# How long must a seeding pulse last?

A metal is deposited by $\mathrm{M}^{z+}+z\,\mathrm e^-\to\mathrm M$ in two stages. A short pulse at overpotential $\eta_1$ creates nuclei, and a long plateau at the lower overpotential $\eta_2<\eta_1$ is meant to grow them. The problems below find the pulse that a nucleus needs in order to outlive the switch.

**Conventions.** The overpotential $\eta$ is a positive number: the distance of the electrode potential, on the cathodic side, from the equilibrium potential of the flat metal in the bulk solution. The bulk concentration of $\mathrm M^{z+}$ is $c$, its diffusion coefficient is $D$, and the molar volume of the metal is $V_m$. The energy of the metal–solution interface per area is $\gamma$, taken as isotropic and independent of radius.

**Premises.** Each nucleus is a hemisphere on a flat substrate that passes no ions. The solution is dilute, ideal and at rest, and a supporting electrolyte removes migration. Nuclei are so far apart that their diffusion fields do not overlap. Growth is deterministic: thermal fluctuations of size after birth are left out. Until Problem 6 the concentration field is quasi-steady, which means that it has its stationary form for the radius and surface concentration of the moment.

## Problem 1. Where does the base of the hemisphere go?

*A hemisphere has a curved cap and a flat base. Find the radius at which its free energy of formation is greatest, and show why the base does not appear in the answer.*

**Solution.** Forming a hemisphere of radius $r$ creates a cap of area $2\pi r^2$. It also replaces an area $\pi r^2$ of substrate–solution interface by substrate–metal interface. Young's equation for contact angle $\theta$, measured through the metal, is

$$\gamma_{\text{sub,sol}}-\gamma_{\text{sub,met}}=\gamma\cos\theta .$$

A hemisphere has $\theta=\pi/2$, so the two substrate energies are equal and the base costs nothing.

The volume $\tfrac{2}{3}\pi r^3$ contains $2\pi r^3/(3V_m)$ moles. Each mole deposited from the bulk solution lowers the free energy by $zF\eta$. Hence

$$G(r)=2\pi r^2\gamma-\frac{2\pi r^3}{3V_m}\,zF\eta .$$

Setting $dG/dr=4\pi r\gamma-2\pi r^2 zF\eta/V_m$ to zero gives the critical radius

$$r_c(\eta)=\frac{2\gamma V_m}{zF\eta}.$$

The second derivative there is $-4\pi\gamma$, so this is a maximum. Its height is $G(r_c)=\tfrac{2}{3}\pi\gamma r_c^2$.

Write $r_1=r_c(\eta_1)$ and $r_2=r_c(\eta_2)$. Then $r_2/r_1=\eta_1/\eta_2>1$. A nucleus that has just passed the barrier of the pulse therefore lies below the barrier radius of the plateau, unless the pulse has made it grow enough.

## Problem 2. How fast does a hemisphere grow at the diffusion limit?

*The concentration at the metal surface is $c_s$. Find the growth law, and then its form at the diffusion limit $c_s=0$.*

**Solution.** Let $\rho$ be the distance from the centre of the base. The quasi-steady field obeys Laplace's equation, equals $c_s$ at $\rho=r$ and tends to $c$ far away:

$$C(\rho)=c-(c-c_s)\frac{r}{\rho}.$$

Its gradient is radial. On the substrate plane a radial vector lies in the plane, so no flux crosses the substrate and the boundary condition there is met. The field is half of the field around a full sphere.

The flux density into the metal is $D\,\partial C/\partial\rho$ at $\rho=r$, which is $D(c-c_s)/r$. It enters through the cap, and the volume of the hemisphere grows at the rate $2\pi r^2\,dr/dt$. Therefore

$$2\pi r^2\frac{dr}{dt}=V_m\,2\pi r^2\,\frac{D(c-c_s)}{r}
\quad\Longrightarrow\quad
r\frac{dr}{dt}=DV_m(c-c_s).$$

The factor $2\pi r^2$ cancels, so a hemisphere and a full sphere share one growth law. With $c_s=0$ and radius $r_0$ at birth, integration over the time $t$ since birth gives

$$r^2=r_0^2+2DcV_m t .$$

## Problem 3. Why does the critical radius decide survival?

*Problem 1 gives a maximum of free energy, and Problem 2 gives a rate. Show that after the switch the rate changes sign exactly at $r_2$, whether or not charge transfer is fast.*

**Solution.** Adding metal to the hemisphere enlarges its cap. The interfacial energy per mole added is

$$\frac{d(2\pi r^2\gamma)}{d\left(2\pi r^3/3V_m\right)}=\frac{2\gamma V_m}{r}.$$

An ion at the surface has a chemical potential that differs from the bulk value by $RT\ln(c_s/c)$. Deposition and dissolution balance at the surface concentration $c_{eq}$ for which

$$zF\eta_2+RT\ln\frac{c_{eq}}{c}-\frac{2\gamma V_m}{r}=0 .$$

With $u_2=zF\eta_2/RT$ and the definition of $r_2$ this becomes

$$c_{eq}(r)=c\,\exp\!\left[-u_2\left(1-\frac{r_2}{r}\right)\right].$$

Now let charge transfer have a finite rate, with flux density $k(c_s-c_{eq})$ and $k>0$. In the quasi-steady state this equals the diffusion flux density $D(c-c_s)/r$. Eliminating $c_s$ gives

$$\frac{1}{V_m}\frac{dr}{dt}=\frac{c-c_{eq}(r)}{r/D+1/k}.$$

The denominator is positive, so the sign is that of $c-c_{eq}$. It is positive for $r>r_2$ and negative for $r<r_2$. The coefficient $k$ changes the speed and leaves the threshold in place.

A nucleus with $r>r_2$ grows, which takes it farther from the threshold. For a nucleus with $r<r_2$, $c_{eq}-c$ increases as $r$ falls while the denominator decreases. The shrinkage accelerates, and the radius reaches zero in a finite time. Survival thus requires that the radius at the switch exceed $r_2$.

## Problem 4. What is the minimum pulse?

*Combine the three results for a nucleus that grows at the diffusion limit during the pulse. Then count the survivors when nuclei are born throughout the pulse.*

**Solution.** Let $t$ be the part of the pulse that remains after the birth of the nucleus. The condition $r>r_2$ at the switch reads

$$r_0^2+2DcV_m t>r_2^2
\quad\Longrightarrow\quad
t>\frac{r_2^2-r_0^2}{2DcV_m}.$$

For a birth size with $r_0^2\ll r_2^2$, the term $r_0^2$ drops out. Inserting $r_2=2\gamma V_m/(zF\eta_2)$ gives

$$\boxed{\,t>t_{\min}=\frac{2\gamma^2V_m}{Dc\,(zF\eta_2)^2}\,}$$

Three features follow from the derivation.

- **The power of $V_m$.** The squared critical radius carries $V_m^2$, and the growth law divides by one factor of $V_m$. The first power remains.
- **The missing $\eta_1$.** At the diffusion limit the surface concentration is zero, and a larger $\eta_1$ cannot lower it. The pulse overpotential enters through the birth size. If $r_0$ is set equal to $r_1$ in the growth law of Problem 2, $t_{\min}$ is multiplied by $1-(\eta_2/\eta_1)^2$.
- **The clock.** The time $t$ starts at the birth of the nucleus. A nucleus born late in the pulse has less of it.

For the last point, let nuclei be born at a constant rate throughout a pulse of length $t_p>t_{\min}$. Those born before $t_p-t_{\min}$ survive. The surviving fraction is

$$f=1-\frac{t_{\min}}{t_p},
\qquad\text{so}\qquad
t_p=\frac{t_{\min}}{1-f}.$$

A pulse of length $t_{\min}$ is thus the threshold for the very first nuclei, and a chosen surviving fraction sets a longer pulse.

## Problem 5. May a newborn nucleus be treated as diffusion-limited?

*At $r=r_1$ the pulse itself gives no growth, yet Problem 4 uses the full diffusion-limited rate from the start. Find the pulse time with capillarity included, and bound the change.*

**Solution.** Take fast charge transfer, so that $c_s=c_{eq}$. The argument of Problem 3, with $\eta_1$ in place of $\eta_2$ and $u_1=zF\eta_1/RT$, gives during the pulse

$$r\frac{dr}{dt}=DcV_m\left\{1-\exp\!\left[-u_1\left(1-\frac{r_1}{r}\right)\right]\right\}.$$

Start at $r_0=b\,r_1$ with $b>1$, and write $x=r/r_1$ and $m=\eta_1/\eta_2=r_2/r_1$, with $b<m$. The time to reach $r_2$, divided by $t_{\min}=m^2r_1^2/(2DcV_m)$, is

$$\frac{t}{t_{\min}}=\frac{2}{m^2}\int_b^m\frac{x\,dx}{1-e^{-u_1(1-1/x)}} .$$

The denominator is below 1 and rises with $x$, so it is smallest at $x=b$. This gives bounds on both sides:

$$1-\frac{b^2}{m^2}<\frac{t}{t_{\min}}<\frac{1-b^2/m^2}{1-e^{-u_1(1-1/b)}} .$$

Both bounds tend to 1 when $m\gg b$ and $u_1(1-1/b)\gg1$. These two conditions state what "diffusion limit from negligible size" means here.

The second condition cannot be dropped. Near $x=1$ the denominator is approximately $u_1(x-1)$, and the integral diverges logarithmically as $b\to1$. A nucleus placed exactly at $r_1$ is at an unstable equilibrium, and the deterministic law does not move it.

## Problem 6. Does the depleted solution dissolve the nucleus after the switch?

*A pulse at the diffusion limit leaves the solution around the nucleus depleted of $\mathrm M^{z+}$, with zero concentration at its surface. After the switch the surface must be in equilibrium with a concentration $c_s>0$. Find how much metal dissolves to refill the surroundings.*

**Solution.** Drop the quasi-steady premise for the time after the switch, and take fast charge transfer. Let $r_p>r_2$ be the radius at the switch. During refilling, hold the radius in the diffusion problem at $r_p$ and the surface concentration at $c_s=c_{eq}(r_p)<c$. Let $t'$ be the time since the switch.

The initial field is $c(1-r_p/\rho)$. The solution of the diffusion equation that starts from it and equals $c_s$ at $\rho=r_p$ is

$$C=c-(c-c_s)\frac{r_p}{\rho}-c_s\frac{r_p}{\rho}\,\operatorname{erf}\!\left(\frac{\rho-r_p}{2\sqrt{Dt'}}\right).$$

For $t'\to0$ the error function is 1 outside the nucleus, and the initial field returns. The gradient at the surface gives

$$\frac{dr}{dt'}=V_mD\left[\frac{c-c_s}{r_p}-\frac{c_s}{\sqrt{\pi Dt'}}\right].$$

The second term dominates at first, so even a nucleus above $r_2$ begins by dissolving. The radius lost up to time $t'$ is

$$L(t')=V_m\left[2c_s\sqrt{\frac{Dt'}{\pi}}-\frac{D(c-c_s)t'}{r_p}\right].$$

It is greatest at $\sqrt{Dt'}=r_pc_s/[\sqrt\pi\,(c-c_s)]$, where

$$L_{\max}=\frac{V_m\,r_p\,c_s^2}{\pi\,(c-c_s)} .$$

After that moment the rate is positive and growth resumes.

The frozen values are consistent if $L_{\max}\ll r_p-r_2$. To first order, a loss $L_{\max}$ changes the exponent $u_2(1-r_2/r)$ by the fraction $r_2L_{\max}/[r_p(r_p-r_2)]$, which is smaller than $L_{\max}/(r_p-r_2)$. Under this condition refilling does not carry the nucleus back to $r_2$. As $r_p\to r_2$, $c_s\to c$ and the frozen expression for $L_{\max}$ diverges, so the condition fails for a nucleus that has barely reached the threshold. Such a nucleus needs a margin beyond $t_{\min}$.

## Problem 7. Seeding copper on TaN

*Copper is seeded from a Cu(II) solution on a TaN barrier, with $z=2$. The bath contains 10 mol/m³ of Cu(II) at 298 K. The pulse has $\eta_1$ = 200 mV and the plateau has $\eta_2$ = 10 mV. Find the minimum pulse, the pulse that saves a fraction 0.9 of the nuclei, and the fate of the first nuclei after a pulse of 1 ms.*

**Solution.** Treat the deposit as a model metal with assumed $\gamma$ = 1 J/m², assumed $V_m$ = 7 cm³/mol and assumed $D$ = 5 × 10⁻¹⁰ m²/s. The barrier is modelled as a flat substrate with contact angle $\pi/2$ and a uniform potential. The overpotential at the interface is assumed to follow the switch at once. The results below belong to this model.

**Critical radii.** Problem 1 gives $r_1$ = 0.363 nm for the pulse and $r_2$ = 7.25 nm for the plateau. The pulse must carry a nucleus from near the first radius to beyond the second.

**Minimum pulse.** Problem 4 gives

$$t_{\min}=\frac{2\gamma^2V_m}{Dc\,(2F\eta_2)^2},$$

which is 0.752 ms after birth.

**Surviving fraction.** With a constant birth rate and the threshold of Problem 4, a surviving fraction of 0.9 requires a pulse of 7.52 ms.

The surviving fraction stays at zero until the pulse reaches $t_{\min}$, then climbs steeply at first and ever more slowly towards 1. It is plotted against the pulse length $t_p$ for plateaus of 20, 10 and 5 mV, with $c$ = 10 mol/m³, $D$ = 5 × 10⁻¹⁰ m²/s, $\gamma$ = 1 J/m² and $V_m$ = 7 cm³/mol held fixed. A lower plateau overpotential moves the same curve to longer pulses.

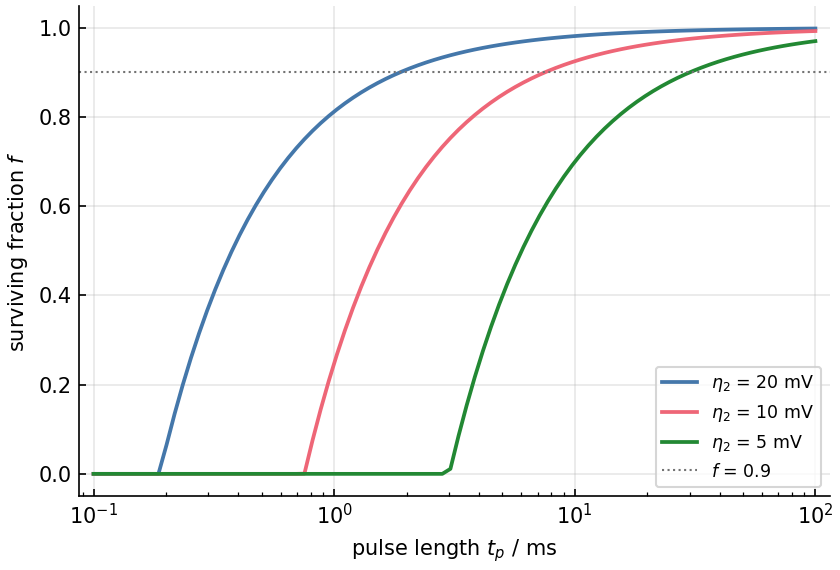

**Choice of plateau.** Since $t_{\min}\propto\eta_2^{-2}$, halving the plateau overpotential quadruples the minimum pulse:

| $\eta_2$ / mV | $r_2$ / nm | $t_{\min}$ / ms |
|---|---|---|
| 5 | 14.5 | 3.01 |
| 10 | 7.25 | 0.752 |
| 20 | 3.63 | 0.188 |

**Capillarity during the pulse.** Let a nucleus start at $b$ = 1.2 times $r_1$, an assumed value. The integral of Problem 5 gives $t/t_{\min}$ = 0.9965. The ratio is below 1: the head start from the finite birth size outweighs the delay from capillarity.

**The first nuclei.** A nucleus born at the start of the pulse of 1 ms from negligible size reaches $r_p=\sqrt{2DcV_mt_p}$ = 8.37 nm. It exceeds $r_2$ by 1.11 nm. The refilling of Problem 6 removes at most 0.00154 nm, which is less than a hundredth of this margin. The condition of Problem 6 is met, and in the model the first nuclei survive the switch and grow on the plateau.